Optimum radical-to-ion ratio for SiO₂ under CF₂ and Ar⁺ beams

Problem

A flat SiO₂ surface lies under two separate beams: CF₂ radicals of flux Γₙ and Ar⁺ ions of flux Γᵢ. Both fluxes count particles per unit surface area and unit time, and their ratio is r = Γₙ/Γᵢ > 0. The ion flux, the ion energy, the angles of incidence and the temperature are held fixed, so r is set with the radical beam.

The surface is modelled as σ equivalent sites per unit area, each in one of three states. A bare site exposes the oxide. An active site carries one CFₓ unit, formed from one CF₂ radical. A blocked site carries a second unit, which covers the first as polymer. The fractions of all sites in these states are θ₀, θ₁ and θ₂. Four processes connect the states, with these rates per unit area:

bare → active, by attachment of a radical: sΓₙθ₀
active → bare, by ion impact, with etching: bΓᵢθ₁
active → blocked, by attachment of a radical: pΓₙθ₁
blocked → active, by ion impact, without etching: cΓᵢθ₂

Here s and p are attachment probabilities. The yields b and c are the mean numbers of sites converted per ion on a wholly active and a wholly blocked surface. All four are positive and independent of r and of the coverages. The model has no thermal desorption, no sputtering of bare oxide and no attachment to blocked sites. The net etch reaction is assumed to turn one SiO₂ unit and two CF₂ radicals into one SiF₄ molecule and two CO molecules, so each clearing of an active site removes 1/2 of a formula unit on average and leaves a bare site behind.

Take the assumed values s = 0.2, p = 0.01, b = 2 and c = 1, and an assumed oxide density of n = 2.2 × 10²² formula units per cm³. Every numerical result below belongs to this model. The ion flux is Γᵢ = 10¹⁵ cm⁻² s⁻¹, and the radical source can reach any ratio up to r_max = 300.

Find the steady active coverage as a function of r, the setting of r that gives the largest etch rate, and that rate.

Starting equations

Measure the time t by τ = Γᵢt/σ, the number of ions received per site. Gains minus losses for the three states give

dθ₀/dτ = −srθ₀ + bθ₁,   (1)
dθ₁/dτ = srθ₀ − bθ₁ − prθ₁ + cθ₂,   (2)
dθ₂/dτ = prθ₁ − cθ₂.   (3)

The oxide loses bΓᵢθ₁/2 formula units per unit area and time. Dividing by n gives the etch rate, counted positive when the surface recedes:

v = v₀θ₁, with v₀ = bΓᵢ/(2n) = 0.455 nm/s.   (4)

Since v₀ does not depend on r, the largest etch rate goes with the largest active coverage. Two abbreviations are used throughout:

A = b/s = 10,   B = c/p = 100.

1. Wrong attempt (its answer is incorrect)

The coverages of this attempt are written w₀, w₁ and w₂, and its etch rate v_w, to keep them apart from the correct ones.

In the steady state the time derivatives vanish. Equation (1) gives srw₀ = bw₁, or

w₀ = (A/r)w₁.   (W1)

Equation (3) gives prw₁ = cw₂, or

w₂ = (r/B)w₁.   (W2)

By (W2) the two polymer terms in (2) cancel. The attempt concludes that the blocked sites have dropped out of the problem, and it shares the surface between the bare and the active sites:

w₀ + w₁ = 1.   (W3)

Inserting (W1) into (W3) gives

w₁ = 1/(1 + A/r) = r/(r + A).   (W4)

The slope of this function is

dw₁/dr = A/(r + A)² > 0,   (W5)

so the attempt finds an etch rate that rises with r throughout and approaches v₀.

Wrong answer: there is no interior optimum, and the radical source should be run at its limit, r = 300, where the active coverage is 0.968 and the etch rate is 0.440 nm/s.

2. The symptom

The attempt has a third coverage, which it never evaluated. From (W2) and (W4),

w₂ = r²/[B(r + A)].   (5)

At the recommended setting the three fractions are

w₀ = 0.0323,   w₁ = 0.968,   w₂ = 2.90.

The blocked fraction exceeds 1, and the three add up to 3.90. The attempt has occupied more sites than the surface possesses. The defect is present at every r > 0, because the sum equals 1 + w₂ and w₂ is positive. By (5) the sum grows without bound as r increases.

A limiting case gives the error away without any numbers. Formula (W4) contains neither p nor c, so it predicts the same etch rate however hard the polymer is to remove. Let c → 0 at fixed p and r, so that the ions cannot reopen a blocked site. The steady form of (3) then demands prθ₁ = 0, and etching must stop. Formula (W4) still gives r/(r + A), which is not zero.

Substitution into the rate equations does not reveal the error. The values w₀, w₁ and w₂ make the right-hand sides of (1), (2) and (3) vanish, because these equations are homogeneous: any common multiple of a steady solution is again a steady solution. The check that fails is the sum of the fractions.

3. The faulty line

The faulty line is (W3), which omits the blocked sites from the site conservation sum. Lines (W1) and (W2) are correct. Lines (W4) and (W5) follow from (W3) and inherit its error.

The cancellation of the polymer terms in (2) says that sites become blocked as fast as they are reopened. The blocked population is therefore constant, and by (W2) it is r/B times the active population. Each of these sites takes up room that is available neither for etching nor for the first attachment step.

The conserved quantity follows from the rate equations themselves. Adding (1) and (2) gives

d(θ₀ + θ₁)/dτ = −prθ₁ + cθ₂,

so bare and active sites together are not conserved: on a surface that starts bare, their sum falls as blocked sites form. Adding (3) as well makes the right-hand side zero. The conserved sum has three terms, and since each site is in one of the three states, the line that replaces (W3) is

θ₀ + θ₁ + θ₂ = 1.   (6)

4. Mended derivation

Steady coverages. The steady forms of (1) and (3) give, as before,

θ₀ = (A/r)θ₁,   θ₂ = (r/B)θ₁.

The right-hand side of (2) is minus the sum of the other two, so it adds no condition. Inserting the two ratios into (6) gives θ₁(A/r + 1 + r/B) = 1, and hence

θ₁ = 1/(1 + A/r + r/B) = 1/[1 + b/(sr) + pr/c].   (7)

The three fractions are positive and add up to 1, so each lies between 0 and 1. For c → 0, equation (7) gives θ₁ → 0, as the limiting case of section 2 requires. For p → 0 it reduces to (W4): the wrong attempt has solved the problem of a surface on which no polymer forms.

Approach to the steady state. The coefficient matrix of (1) to (3) has the characteristic polynomial

λ[λ² + (sr + b + pr + c)λ + (bc + scr + spr²)].

The root λ = 0 belongs to the conserved sum. Both coefficients of the quadratic are positive, so its two roots have negative real parts. The surface therefore relaxes to (7) from any initial coverages that obey (6).

The optimum. The coverage θ₁ is largest where A/r + r/B is smallest. The product of these two terms is A/B, which does not depend on r. Define

q = √(A/B) = √[bp/(sc)].

Completing the square gives

A/r + r/B = 2q + [√(A/r) − √(r/B)]².

The square is non-negative and vanishes when A/r = r/B. There is thus a single maximum, at

r_opt = √(AB) = √[bc/(sp)],   (8)

and its height is

θ₁,max = 1/(1 + 2q) = 1/{1 + 2√[bp/(sc)]}.   (9)

At this point the bare and the blocked fractions are equal, θ₀ = θ₂ = q/(1 + 2q).

The two sides of the optimum. Logarithmic differentiation of (7) gives

d ln θ₁/d ln r = (A/r − r/B)θ₁ = θ₀ − θ₂.   (10)

Below r_opt the bare sites outnumber the blocked ones, and more radicals raise the etch rate. This is the starved side. As r → 0, θ₁ approaches r/A asymptotically, and (4) becomes v ≈ sΓₙ/(2n), which is fixed by the radical supply.

Above r_opt the blocked sites outnumber the bare ones, and more radicals lower the etch rate. This is the blocked side. As r → ∞, θ₁ approaches B/r asymptotically, and v ≈ bcΓᵢ²/(2npΓₙ) falls towards zero.

Replacing r by r_opt²/r exchanges the terms A/r and r/B in (7). Two settings whose geometric mean is r_opt therefore give the same etch rate.

Counting the blocked sites in the conservation sum (6) turns the steadily rising rate of the wrong attempt into a rate with a maximum. The plot shows both rates against r for A = 10, B = 100 and v₀ = 0.455 nm/s, on a logarithmic axis that makes the correct curve symmetric about r_opt = 31.6. The curves nearly coincide at small r, but the correct rate peaks at 0.278 nm/s and falls on the blocked side, while the wrong rate keeps climbing towards v₀.

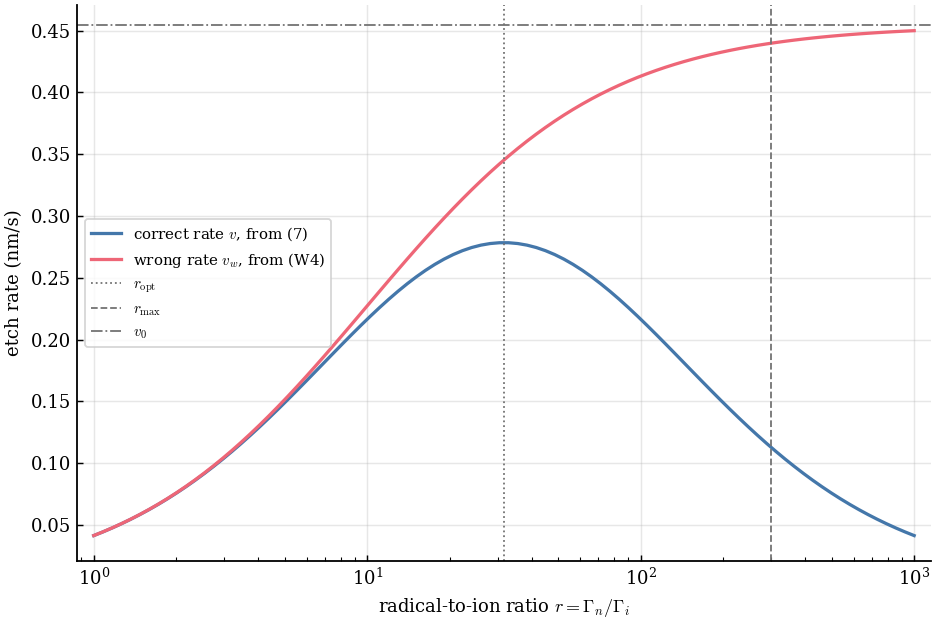

Equations (7) to (10) hold in the steady state of the four listed processes, with s, p, b and c positive and constant.

Correct answer: the active coverage is given by (7). With q = 0.316, the optimum lies at r_opt = 31.6, within the range of the source, and calls for a radical flux of 3.16 × 10¹⁶ cm⁻² s⁻¹. There the active coverage is 0.613, the bare and blocked fractions are 0.194 each, and the etch rate is 0.278 nm/s.

5. Size of the error

Let E be the wrong etch rate divided by the correct one at the same r. From (W4), (5) and (7),

E = v_w/v = (1 + A/r + r/B)/(1 + A/r) = 1 + w₂.   (11)

The factor by which the rate is overstated thus equals the sum of the fractions found in section 2. In terms of the correct coverages,

w₁ = θ₁/(θ₀ + θ₁),   E = 1/(1 − θ₂).   (12)

The wrong attempt has computed the active share of the unblocked sites and used it as the active share of the whole surface.

For the assumed parameters, equations (4), (W4), (7) and (11) give the following values. The third row is the optimum and the last row is the limit of the source.

r      θ₀      θ₁      θ₂      v (nm/s)      v_w (nm/s)      E
3      0.764      0.229      0.007      0.104      0.105      1.01
10      0.476      0.476      0.048      0.216      0.227      1.05
31.6      0.194      0.613      0.194      0.278      0.345      1.24
100      0.048      0.476      0.476      0.216      0.413      1.91
300      0.008      0.248      0.744      0.113      0.440      3.90

The error grows steadily with r, since (5) and (11) give dE/dr = [1 − A²/(r + A)²]/B > 0. The relative excess E − 1 reaches a chosen value ε where r² = εB(r + A). The positive root of this quadratic is

r_ε = [εB + √(ε²B² + 4εAB)]/2.   (13)

The overstatement stays below 10% for r < 16.2, a range that ends short of the optimum. For ε = 1, equation (13) gives r = 109. Beyond this ratio the wrong rate is more than twice the correct one, the attempt's blocked fraction exceeds 1, and more than half of the sites are in fact blocked.

At the optimum A/r = r/B = q, so (11) becomes E = (1 + 2q)/(1 + q) = 1.24. Even at the correct setting, the wrong formula overstates the etch rate by 24%.

The setting that the attempt recommends uses 9.49 times the optimum radical flux. It promises 0.440 nm/s, which is 1.58 times the largest rate that the model allows at this ion flux. At that setting 74.4% of the sites are blocked and the correct rate is 0.113 nm/s, so the prediction is too high by a factor of 3.90. By the symmetry of (7), the same rate is obtained on the starved side at r = 3.33. Following the wrong answer loses 59.5% of the etch rate available at r_opt = 31.6.